NEGATIVE-ION EQUILIBRIUM AND THE ABUNDANCE OF H⁻

**The law and its conventions**

A neutral atom A that can bind one extra electron takes part in the reaction

A + e ⇌ A⁻.

Let n(A) be the number density of atoms in their ground level, n(A⁻) that of negative ions in their ground level, and n_e that of free electrons. The degeneracies of the two ground levels are g₀ and g₋, and a free electron has spin weight g_e = 2. The electron affinity EA is positive. It is the energy needed to take A⁻ in its ground level to A in its ground level plus an electron at rest. With the thermal wavelength of the electron,

Λ = h/(2π m_e kT)^(1/2),

the equilibrium at temperature T is

n(A⁻)/n(A) = n_e Λ³ [g₋/(g₀ g_e)] exp(EA/kT).   (1)

For hydrogen the atom has the ground configuration 1s, with g₀ = 2, and the ion has the singlet 1s², with g₋ = 1. The spin weight of the proton multiplies both and cancels. Hence

n(H⁻)/n(H) = (n_e Λ³/4) exp(EA/kT).   (2)

The sign of the exponent follows from the sign of EA: binding lowers the energy of the ion and favours it. The factor n_e Λ³ is the price of taking an electron out of the free gas.

**First derivation: minimum of the free energy**

Put N₀ atoms, N₋ ions and N_e electrons in a volume V at temperature T. Treat all three as ideal gases in the Boltzmann limit. The canonical partition function then factorises,

Z = (z₀^N₀/N₀!) (z₋^N₋/N₋!) (z_e^N_e/N_e!),

where each z is the partition function of one particle. For a particle of mass m, the translational part is

(V/h³) ∫₀^∞ 4πp² exp(−p²/2mkT) dp = V (2πmkT)^(3/2)/h³.

Measure energy from the state in which atom and electron are apart and at rest. The ion then has internal energy −EA, and

z₀ = g₀ V/Λ₀³,
z_e = g_e V/Λ³,
z₋ = (g₋ V/Λ₋³) exp(EA/kT).

Here Λ₀ and Λ₋ are the thermal wavelengths for the masses m_A and m₋ of atom and ion.

With Stirling's formula, ln N! ≈ N ln N − N, the Helmholtz free energy F = −kT ln Z becomes

F = −kT Σᵢ Nᵢ [ln(zᵢ/Nᵢ) + 1].

Its derivative with respect to one particle number is

∂F/∂Nᵢ = −kT ln(zᵢ/Nᵢ).

This is the chemical potential μᵢ of species i.

Let the reaction advance by dξ, so that dN₋ = dξ and dN₀ = dN_e = −dξ. Then

dF/dξ = μ₋ − μ₀ − μ_e = kT ln[ N₋ z₀ z_e/(N₀ N_e z₋) ].

The second derivative is kT(1/N₋ + 1/N₀ + 1/N_e), which is positive, so the stationary point is a minimum. Setting dF/dξ = 0 gives

N₋/(N₀ N_e) = z₋/(z₀ z_e).

Inserting the three partition functions and dividing particle numbers by V yields

n(A⁻)/n(A) = n_e Λ³ [g₋/(g₀ g_e)] (Λ₀/Λ₋)³ exp(EA/kT).   (3)

The mass equivalent of EA is left out, so m₋ = m_A + m_e. Since Λ varies as m^(−1/2),

(Λ₀/Λ₋)³ = (1 + m_e/m_A)^(3/2).

For hydrogen this factor exceeds 1 by 8.2 × 10⁻⁴. Setting it to 1, which is its limit for a heavy atom, turns (3) into (1).

Other ideal species in the same volume add terms to F that do not change with ξ. The metals that supply electrons therefore enter the law through n_e.

**Second derivation: balance of photodetachment and radiative attachment**

This route follows one mechanism in both directions,

A⁻ + photon ⇌ A + e,

and finds the ratio at which the two rates agree. Take the atom as infinitely heavy. An electron that leaves with speed v has momentum p = m_e v and energy ε = m_e v²/2. The photon has energy and momentum

ħω = EA + ε,   q = ħω/c.

Step 1: the two cross sections. Let σ_d be the cross section for detachment and σ_a that for spontaneous attachment. Both are averaged over initial sublevels, polarisations or spins, and directions, and summed over final ones. Let Q be the squared matrix element of the interaction, summed over all sublevels of A⁻ and A, both polarisations and both electron spins, and averaged over the directions of photon and electron. The interaction is Hermitian, so the same Q serves both directions.

In the large volume V, the number of electron states per unit energy, for one spin, is 4πVp²/(h³v). The corresponding number for photons of one polarisation is 4πVq²/(h³c). One incident photon represents a flux c/V and one incident electron a flux v/V. Fermi's golden rule gives

σ_d c/V = (2π/ħ) [(Q/2)/g₋] 4πVp²/(h³v),
σ_a v/V = (2π/ħ) [Q/(g₀ g_e)] 4πVq²/(h³c).

The factor 2 in the first bracket averages over photon polarisations, and g_e in the second averages over electron spins. Division gives the Milne relation,

σ_a/σ_d = (g₋/g₀) q²/p² = (g₋/g₀) (ħω)²/(m_e v c)².   (4)

Step 2: the rates. In Planck radiation each photon mode has mean occupation

N(ω) = 1/[exp(ħω/kT) − 1],

and there are ω² dω/(π²c³) modes per unit volume in dω. The detachment rate of one ion is

R_d = ∫ σ_d N(ω) ω²/(π²c²) dω,

with ω running upward from EA/ħ. Emission into a mode is enhanced by the factor 1 + N, which includes stimulated attachment. With Maxwellian electrons, the attachment rate of one atom is

R_a = n_e ∫₀^∞ v σ_a (1 + N) f(v) dv,

f(v) = 4πv² (m_e/2πkT)^(3/2) exp(−ε/kT).

Step 3: one integral in terms of the other. Energy conservation gives m_e v dv = ħ dω. The definition of Λ gives (m_e/2πkT)^(3/2) = m_e³Λ³/h³. With (4), and with 4πħ³/h³ = 1/(g_e π²), the integrand of R_a without the factor 1 + N becomes

v σ_a f(v) dv = [g₋/(g₀ g_e)] Λ³ σ_d [ω²/(π²c²)] exp(−ε/kT) dω.

The Planck occupation obeys 1 + N = N exp(ħω/kT). Therefore

(1 + N) exp(−ε/kT) = N exp[(ħω − ε)/kT] = N exp(EA/kT).

The last factor does not depend on ω and leaves the integral. What remains is R_d, whatever the form of σ_d:

R_a = n_e Λ³ [g₋/(g₀ g_e)] exp(EA/kT) R_d.

In the steady state n(A⁻) R_d = n(A) R_a, and (1) follows.

**What each route assumes**

The free-energy route assumes:
• complete equilibrium of the mixture at one temperature, including the reaction itself;
• ideal gases with Boltzmann counting, which requires low occupation of the one-particle states;
• particle numbers large enough for Stirling's formula.

It needs no mechanism, cross section or radiation field. It keeps the finite mass of the atom until the last step.

The kinetic route assumes:
• Maxwellian electrons and Planck radiation at the same temperature;
• equal populations of the sublevels within each ground level;
• the golden rule, which is first order in the interaction with light;
• a steady state in which this pair of processes balances by itself;
• an infinitely heavy atom.

It does not assume a Boltzmann ratio between ions and atoms; that ratio is its result.

The kinetic route also shows what happens when one premise is dropped. Let the radiation be diluted, with occupation WN and 0 < W < 1, while the electrons stay Maxwellian. At each frequency the photon factor in the ratio of attachment to detachment changes from (1 + N)/N to

(1 + WN)/(WN) = 1 + 1/(WN),

which is larger. If the same two processes still set the steady state, the abundance of A⁻ lies above the value given by (1).

**H⁻ in a K-star atmosphere**

Consider a model layer of a K-star atmosphere at T = 4000 K with n(H) = 10¹⁷ cm⁻³. The electron affinity is assumed to be 0.75 eV. The thermal wavelength is Λ = 1.18 nm, and exp(EA/kT) = 8.81.

The electrons come from a model metal M with an assumed abundance of x = 10⁻⁵ nuclei per hydrogen atom and an assumed ionisation energy χ = 6 eV. Its neutral atom is assigned weight 2 and its ion weight 1. The free-energy derivation does not use the charge of A, so (1) also holds with M⁺ in place of A, M in place of A⁻ and χ in place of EA. This gives

n(M⁺) n_e/n(M) = S,   S = Λ⁻³ exp(−χ/kT).

Take neutrality first as n_e = n(M⁺). With n(M) + n(M⁺) = x n(H), the electron density obeys n_e² = S[x n(H) − n_e], and its positive root is

n_e = −S/2 + [S²/4 + S x n(H)]^(1/2).

The result is n_e = 9.47 × 10¹¹ cm⁻³, with a fraction 0.947 of the metal ionised. The occupation parameter n_e Λ³ = 1.5 × 10⁻⁹ is far below 1, as Boltzmann counting requires. Equation (2) then gives

n(H⁻)/n(H) = 3.41 × 10⁻⁹,   n(H⁻) = 3.41 × 10⁸ cm⁻³.

Protons follow from (1) with H⁺ in place of A and H in place of A⁻. With the Rydberg energy Ry for a fixed nucleus,

n(H⁺) = n(H) exp(−Ry/kT)/(n_e Λ³) = 4.65 × 10⁸ cm⁻³.

The full neutrality condition is n_e + n(H⁻) = n(M⁺) + n(H⁺). Solving it changes n_e by a fraction 1.2 × 10⁻⁴, so the first form of neutrality is consistent.

Without the metal, neutrality would read n_e + n(H⁻) = n(H⁺) and give n_e = 2.10 × 10¹⁰ cm⁻³. At the same n(H) and T, the metal thus raises the abundance of H⁻ by a factor of 45.1.

**Comparison with excited hydrogen**

The Boltzmann population of level n of the atom, relative to the ground level, is

n² exp[−Ry(1 − 1/n²)/kT].

The table adds a hotter, solar-type model layer at 5800 K with an assumed n_e = 2 × 10¹³ cm⁻³ and the same EA. All populations are relative to ground-level H.

| Population | 4000 K | 5800 K |
|---|---|---|
| H⁻ | 3.41 × 10⁻⁹ | 2.10 × 10⁻⁸ |
| H, n = 2 | 5.56 × 10⁻¹³ | 5.44 × 10⁻⁹ |
| H, n = 3 | 5.21 × 10⁻¹⁵ | 2.79 × 10⁻¹⁰ |

In the hotter layer H⁻ exceeds the n = 2 population by a factor of 3.9 and the n = 3 population by a factor of 75. In the K-star layer the factor over n = 2 is 6100.

At fixed n_e,

d ln[n(H⁻)/n(H)]/d ln T = −(3/2 + EA/kT),

which equals −3.68 in the K-star layer. The excited populations have the positive derivative Ry(1 − 1/n²)/kT. Cooling at fixed electron density therefore raises the share of H⁻ while it lowers the share of excited atoms.

This opposite response to temperature at fixed electron density is plotted for the three populations of the table, with n_e = 2 × 10¹³ cm⁻³ and EA = 0.75 eV held fixed. The H⁻ curve falls gently with rising temperature, while the two excited populations climb steeply. H⁻ is still the largest of the three at the marked temperature of the solar-type layer, and the n = 2 population overtakes it in hotter gas.

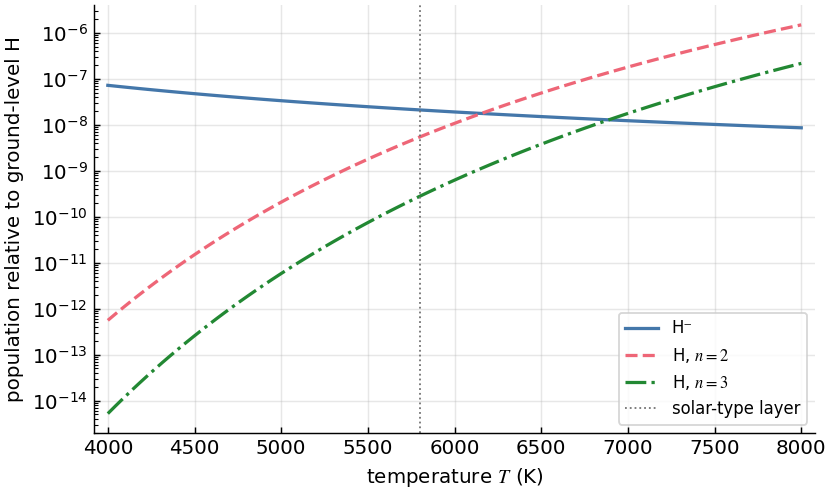

